# Weak-coupling energy and mass of the large Fröhlich polaron

A conduction electron coupled to longitudinal optical (LO) phonons has a lower band edge and a larger mass than the same electron in a rigid lattice. For a small coupling constant $\alpha$,

$$E(0)=-\alpha\hbar\omega,\qquad M=\frac{m}{1-\alpha/6}\simeq m\left(1+\frac{\alpha}{6}\right).$$

Here $m$ is the rigid-lattice band mass, $M$ the polaron mass and $\omega$ the LO angular frequency. This guide derives both statements twice. At each pause, cover the lines below it and write down your own prediction first.

## The model and its conventions

Model a conduction electron in BaSnO₃ by one isotropic parabolic band and one LO branch whose frequency does not depend on wavevector. Energies are measured from the rigid-lattice band edge, and the phonon zero-point energy is left out. In a crystal of volume $V$ the Hamiltonian is

$$H=\frac{\mathbf p^2}{2m}+\sum_{\mathbf k}\hbar\omega\, b_{\mathbf k}^\dagger b_{\mathbf k}+\sum_{\mathbf k}\left(V_{\mathbf k}b_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+V_{\mathbf k}^*b_{\mathbf k}^\dagger e^{-i\mathbf k\cdot\mathbf r}\right).$$

The Fröhlich coupling is

$$|V_{\mathbf k}|^2=\frac{4\pi\alpha\,\ell(\hbar\omega)^2}{V k^2},\qquad \ell=\sqrt{\frac{\hbar}{2m\omega}},$$

and, in SI units,

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$

Here $\varepsilon_s$ is the relative permittivity at zero frequency, and $\varepsilon_\infty$ is that at frequencies far above the phonon frequency but far below those of electronic excitations. The length $\ell$ sets the scale of the problem, because $\hbar^2/(2m\ell^2)=\hbar\omega$.

For numbers, the model uses these assumed parameters: $m/m_e=$ 0.2, $\hbar\omega=$ 90 meV, $\varepsilon_\infty=$ 4.5 and $\varepsilon_s=$ 20. They give $\alpha=$ 0.947 and $\ell=$ 1.45 nm. All numerical results below belong to this model.

## Route 1: second-order perturbation theory

### Step 1. Find the intermediate states

Start from an electron of momentum $\mathbf p$ and no phonons. The interaction changes the phonon number by one, so its expectation value in this state is zero and there is no first-order energy shift.

> **Pause and predict.** Which states does the interaction reach from here, and what momentum does the electron have in them?

With no phonon to absorb, the electron must emit one. Emission of phonon $\mathbf k$ leaves the electron with momentum $\mathbf p-\hbar\mathbf k$. The energy of this intermediate state exceeds the starting energy by

$$\frac{(\mathbf p-\hbar\mathbf k)^2}{2m}+\hbar\omega-\frac{\mathbf p^2}{2m}
=\hbar\omega+\frac{\hbar^2k^2}{2m}-\frac{\hbar\mathbf k\cdot\mathbf p}{m}.$$

The second-order shift is therefore

$$\Delta E(\mathbf p)=-\sum_{\mathbf k}\frac{|V_{\mathbf k}|^2}{\hbar\omega+\hbar^2k^2/2m-\hbar\mathbf k\cdot\mathbf p/m}.$$

### Step 2. Remove the units

Set $\mathbf x=\ell\mathbf k$ and $\mathbf u=\mathbf p/\sqrt{2m\hbar\omega}$. The denominator becomes $\hbar\omega(1+x^2-2\mathbf x\cdot\mathbf u)$. Replace the sum by $V\int d^3k/(2\pi)^3$:

$$\Delta E=-\frac{\alpha\hbar\omega}{2\pi^2}\int\frac{d^3x}{x^2\,(1+x^2-2\mathbf x\cdot\mathbf u)}.$$

Take $u<1$, which means $p^2/2m<\hbar\omega$. The bracket is then at least $1-u^2$, so it stays positive.

> **Pause and predict.** The coupling contributes $1/x^2$. What happens to this factor in spherical coordinates?

The volume element $2\pi x^2\,dx\,d\mu$ cancels it, where $\mu$ is the cosine of the angle between $\mathbf x$ and $\mathbf u$:

$$\Delta E=-\frac{\alpha\hbar\omega}{\pi}\int_{-1}^{1}d\mu\int_0^\infty\frac{dx}{1+x^2-2xu\mu}.$$

### Step 3. Do the integral

The contribution at $-\mu$ is the contribution at $\mu$ with $x$ replaced by $-x$. Pairing the two lets $x$ run over the whole line while $\mu$ runs from 0 to 1. Completing the square gives

$$\int_{-\infty}^{\infty}\frac{dx}{(x-u\mu)^2+1-u^2\mu^2}=\frac{\pi}{\sqrt{1-u^2\mu^2}}.$$

The remaining integral over $\mu$ is elementary:

$$\Delta E=-\alpha\hbar\omega\int_0^1\frac{d\mu}{\sqrt{1-u^2\mu^2}}=-\alpha\hbar\omega\,\frac{\arcsin u}{u}.$$

### Step 4. Read off the band edge and the mass

> **Pause and predict.** The function $\arcsin u/u$ grows with $u$. Does the shift make the band flatter or steeper near its minimum?

States with $p>0$ are lowered more than the state at $p=0$. The band becomes flatter, so the mass rises. For small $u$,

$$\frac{\arcsin u}{u}=1+\frac{u^2}{6}+O(u^4).$$

Since $\hbar\omega u^2=p^2/2m$, the total energy is

$$E(\mathbf p)=-\alpha\hbar\omega+\left(1-\frac{\alpha}{6}\right)\frac{p^2}{2m}+O(p^4).$$

Define $M$ by writing the quadratic term as $p^2/2M$. Then

$$E(0)=-\alpha\hbar\omega,\qquad \frac1M=\frac1m\left(1-\frac{\alpha}{6}\right).$$

Taking the reciprocal gives $M=m/(1-\alpha/6)$, and expanding to first order in $\alpha$ gives $M\simeq m(1+\alpha/6)$.

Step 4 of Route 1 is plotted here as energy against $u=p/\sqrt{2m\hbar\omega}$, with $\alpha=$ 0.947 and $\hbar\omega=$ 90 meV held fixed. The full second-order band starts 85.2 meV below the rigid-lattice band, and the gap between them widens as $u$ grows. The quadratic form that defines $M$ follows the full result near the minimum and lies above it at larger $u$.

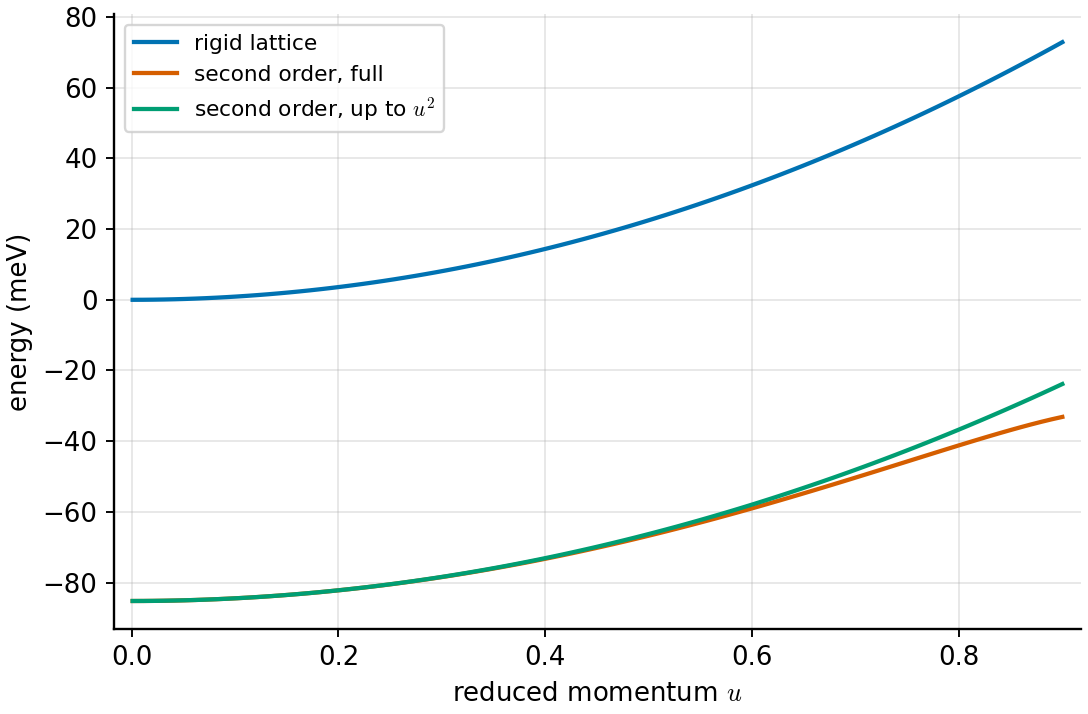

## Route 2: a moving frame and a variational state

This route, due to Lee, Low and Pines, replaces the second-order energy formula by an expectation value. It first uses momentum conservation to remove the electron coordinate.

### Step 1. Move with the electron

Let $n_{\mathbf k}=b_{\mathbf k}^\dagger b_{\mathbf k}$. The total momentum $\mathbf p+\sum\hbar\mathbf k\,n_{\mathbf k}$ commutes with $H$. Apply the unitary operator

$$S=\exp\left(-i\mathbf r\cdot\sum_{\mathbf k}\mathbf k\,n_{\mathbf k}\right).$$

It acts as follows:

$$S^{-1}b_{\mathbf k}S=b_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r},\qquad S^{-1}\mathbf pS=\mathbf p-\sum_{\mathbf k}\hbar\mathbf k\,n_{\mathbf k}.$$

> **Pause and predict.** What becomes of the factors $e^{\pm i\mathbf k\cdot\mathbf r}$ in the interaction, and what does the transformed $\mathbf p$ represent?

The phase factors cancel. The total momentum transforms into $\mathbf p$ alone, so $\mathbf p$ may be replaced by the conserved value $\mathbf P$:

$$H(\mathbf P)=\frac{\left(\mathbf P-\sum\hbar\mathbf k\,n_{\mathbf k}\right)^2}{2m}+\sum_{\mathbf k}\hbar\omega\,n_{\mathbf k}+\sum_{\mathbf k}\left(V_{\mathbf k}b_{\mathbf k}+V_{\mathbf k}^*b_{\mathbf k}^\dagger\right).$$

### Step 2. Choose a displaced phonon state

Take a product of coherent states with $b_{\mathbf k}|f\rangle=f_{\mathbf k}|f\rangle$. In each mode $\langle n\rangle=|f|^2$ and $\langle n^2\rangle=|f|^2+|f|^4$, while different modes are uncorrelated. Introduce

$$A_{\mathbf k}=\hbar\omega+\frac{\hbar^2k^2}{2m},\qquad \mathbf N=\sum_{\mathbf k}\hbar\mathbf k\,|f_{\mathbf k}|^2.$$

The vector $\mathbf N$ is the mean momentum of the phonon cloud. The expectation value of $H(\mathbf P)$ is

$$\mathcal E=\frac{P^2}{2m}+\sum_{\mathbf k}\left(V_{\mathbf k}f_{\mathbf k}+V_{\mathbf k}^*f_{\mathbf k}^*\right)+\sum_{\mathbf k}|f_{\mathbf k}|^2\left(A_{\mathbf k}-\frac{\hbar\mathbf k\cdot\mathbf P}{m}\right)+\frac{N^2}{2m}.$$

By the variational principle, $\mathcal E$ is an upper bound to the lowest energy at total momentum $\mathbf P$.

> **Pause and predict.** Differentiate with respect to $f_{\mathbf k}$. Which momentum will stand beside $\hbar\mathbf k$: the total $\mathbf P$, or what is left after subtracting the cloud?

The derivative of $N^2/2m$ supplies the subtraction. Write $\mathbf g=\mathbf P-\mathbf N$ for the mean electron momentum. Stationarity gives

$$f_{\mathbf k}=-\frac{V_{\mathbf k}^*}{A_{\mathbf k}-\hbar\mathbf k\cdot\mathbf g/m}.$$

### Step 3. Simplify the energy

Define

$$\Sigma(\mathbf g)=\sum_{\mathbf k}\frac{|V_{\mathbf k}|^2}{A_{\mathbf k}-\hbar\mathbf k\cdot\mathbf g/m}.$$

The terms linear in $f_{\mathbf k}$ and $f_{\mathbf k}^*$ add up to $-2\Sigma$. In the next sum, put $\mathbf P=\mathbf g+\mathbf N$. It equals $\Sigma-N^2/m$. Hence

$$\mathcal E=\frac{P^2}{2m}-\Sigma(\mathbf g)-\frac{N^2}{2m}.$$

### Step 4. Expand for slow motion

For small $\mathbf g$, terms odd in $\mathbf k$ cancel:

$$\Sigma(\mathbf g)=\sum_{\mathbf k}\frac{|V_{\mathbf k}|^2}{A_{\mathbf k}}+\sum_{\mathbf k}\frac{|V_{\mathbf k}|^2(\hbar\mathbf k\cdot\mathbf g/m)^2}{A_{\mathbf k}^3}+O(g^4).$$

The first sum is

$$\frac{2\alpha\hbar\omega}{\pi}\int_0^\infty\frac{dx}{1+x^2}=\alpha\hbar\omega.$$

In the second, the angular average of $(\mathbf k\cdot\mathbf g)^2$ is $k^2g^2/3$, which gives

$$\frac{2\alpha}{\pi}\,\frac{4}{3}\,\frac{g^2}{2m}\int_0^\infty\frac{x^2\,dx}{(1+x^2)^3}
=\frac{8\alpha}{3\pi}\,\frac{\pi}{16}\,\frac{g^2}{2m}=\frac{\alpha}{6}\,\frac{g^2}{2m}.$$

> **Pause and predict.** How much momentum does the cloud carry when the electron carries $\mathbf g$?

Differentiating $\Sigma$ with respect to $\mathbf g$ brings down $\hbar\mathbf k/m$ and squares the denominator, so the derivative is $\mathbf N/m$. The expansion just found then gives

$$\mathbf N=\frac{\alpha}{6}\,\mathbf g,\qquad \mathbf P=\left(1+\frac{\alpha}{6}\right)\mathbf g,$$

up to terms of third order in $g$. Insert both into $\mathcal E$, with $a=\alpha/6$:

$$\mathcal E=-\alpha\hbar\omega+\frac{g^2}{2m}\left[(1+a)^2-a-a^2\right]
=-\alpha\hbar\omega+\frac{g^2}{2m}(1+a).$$

Since $g=P/(1+a)$,

$$\mathcal E(\mathbf P)=-\alpha\hbar\omega+\frac{P^2}{2m(1+\alpha/6)}+O(P^4).$$

The variational mass is $m(1+\alpha/6)$. The extra inertia is the momentum of the phonon cloud.

### Step 5. Connect the bound to the weak-coupling energy

An upper bound alone does not fix the energy. Its accuracy at small $\alpha$ follows from the error in the state.

> **Pause and predict.** If the trial state is wrong at order $\alpha$, at what order is its energy wrong?

The coupling $V_{\mathbf k}$ is proportional to $\sqrt\alpha$. At order $\sqrt\alpha$ the true lowest state contains the phonon vacuum and one-phonon states with amplitudes $-V_{\mathbf k}^*/(A_{\mathbf k}-\hbar\mathbf k\cdot\mathbf P/m)$. The trial state has the same amplitudes at this order, because $\mathbf g$ differs from $\mathbf P$ by a term of order $\alpha$. The difference $|\delta\rangle$ between the two states is thus of order $\alpha$.

For a true eigenstate of energy $E$, the error of the expectation value is $\langle\delta|H(\mathbf P)-E|\delta\rangle$ divided by the norm of the trial state squared. It is of order $\alpha^2$. The terms of order $\alpha$ in $\mathcal E(\mathbf P)$ are therefore those of the true energy, and Route 2 establishes the weak-coupling result.

## Compare the two answers

> **Pause and predict.** Route 1 gives $m/(1-\alpha/6)$ and Route 2 gives $m(1+\alpha/6)$. Is this a contradiction?

With $a=\alpha/6$, the two mass ratios differ by

$$\frac1{1-a}-(1+a)=\frac{a^2}{1-a}.$$

The difference starts at order $\alpha^2$, beyond the order to which either route determines the mass. The divergence of the first form at $\alpha=6$ comes from taking the reciprocal of a truncated series, so it is not a prediction of the weak-coupling calculation.

For the model parameters:

| Quantity | Route 1 | Route 2 |
|---|---:|---:|
| Band-edge shift (meV) | −85.2 | −85.2 |
| $M/m$ | 1.19 | 1.16 |
| $M/m_e$ | 0.237 | 0.232 |

> **Pause and predict.** Double $\omega$ while keeping $m$ and both permittivities fixed. What happens to the shift and to the first-order mass increase?

Since $\alpha\propto\omega^{-1/2}$, the shift $\alpha\hbar\omega$ grows by a factor $\sqrt2$. The fractional mass increase $\alpha/6$ falls by the same factor.

## What each route assumes

**Both routes** assume:

- one electron in an isotropic parabolic band;
- one LO branch of fixed frequency, with harmonic phonons and coupling linear in their amplitude;
- zero temperature, so that the uncoupled starting state contains no phonons;
- a continuum, so that $\mathbf k$ runs over all of space.

The continuum premise can be tested within the model. Restrict the sum at $p=0$ to a sphere $k<\pi/d$, where $d$ is a lattice constant. The shift is then multiplied by

$$\frac2\pi\int_0^{\pi\ell/d}\frac{dx}{1+x^2}=\frac2\pi\arctan\frac{\pi\ell}{d}.$$

This factor tends to 1 when $\ell\gg d$, which is the meaning of "large" polaron here. For an assumed $d=$ 0.4 nm it equals 0.944.

**Route 1** also assumes that $\alpha$ is small enough to stop at second order in the interaction. Its closed form requires $p^2/2m<\hbar\omega$, and the mass follows from the limit of small $p$.

**Route 2** assumes a product of coherent states in the moving frame. The bound $E(0)\le-\alpha\hbar\omega$ needs no small $\alpha$. The variational mass uses small $P$, and it is not itself a bound: it comes from a difference between two energies, each bounded from above. Identifying the order-$\alpha$ terms with those of the true energy requires small $\alpha$ and a lowest state that can be expanded in $\sqrt\alpha$ with a finite energy expectation value for the remainder.